A hole held by a shallow acceptor contributes to conduction only after heat frees it, and the binding energy sits in the exponent of that escape. Cooling a p-type layer to 77 K, where $k_BT$ is 6.6 meV, makes a few meV matter.

Follow the hole near InP, along the orange curve. At the grey square it is hydrogen-like, bound by one effective rydberg, $\mathrm{Ry}^*$. Moving right switches on $\mu$, the coupling between heavy and light holes. This is a path through a calculation, not something done to a crystal; only the black dot carries the host's own coupling. The curve leaves the square flat because the coupling mixes a d-like part into the s-like envelope, and to lowest order this deepens the level as $\mu^2$.

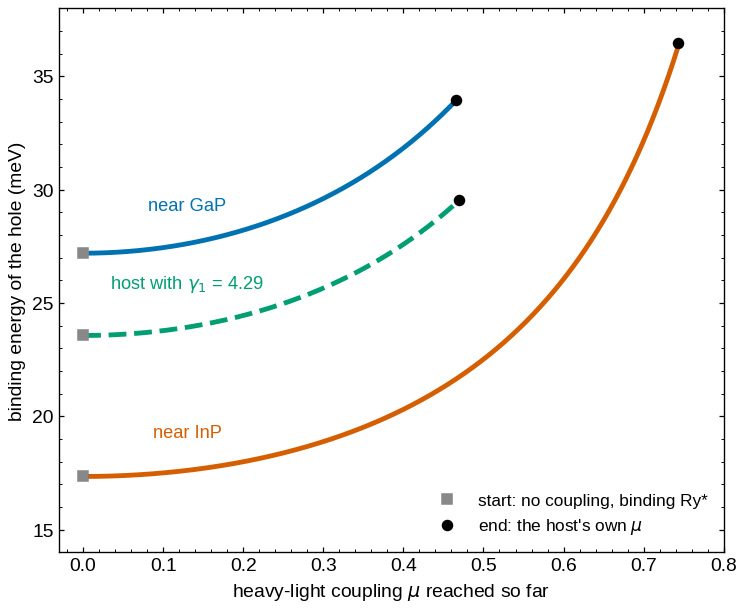

Now halt the orange hole directly below the blue dot. The ratio of the two heights there is the same as between their grey squares, about 0.64. In this spherical four-band model, every host follows one function of $\mu$, scaled by its $\mathrm{Ry}^*$. At equal coupling, the InP hole can never overtake the GaP one. It finishes higher only because its valence band carries it further to the right.

How much harder does the journey make escape? Take the full rise from orange square to orange dot, divide by 6.6 meV and exponentiate: the Boltzmann factor for escape at 77 K falls by a factor of roughly 18. The same sum on the blue curve gives a little under 3. This factor enters the balance between bound and free holes, so a freeze-out estimate built on $\mathrm{Ry}^*$ alone starts with a very different error in each host.

The steep finish also sets a demand on the input: near the orange dot, an error of 0.01 in $\mu$ moves the binding by about 1 meV. The final lead over GaP is only a few meV, and the model omits the split-off band, which would deepen both levels, and the cubic anisotropy. That narrow lead should not be used to rank real acceptors.

A run of the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The machine was shared, so the time is rough.
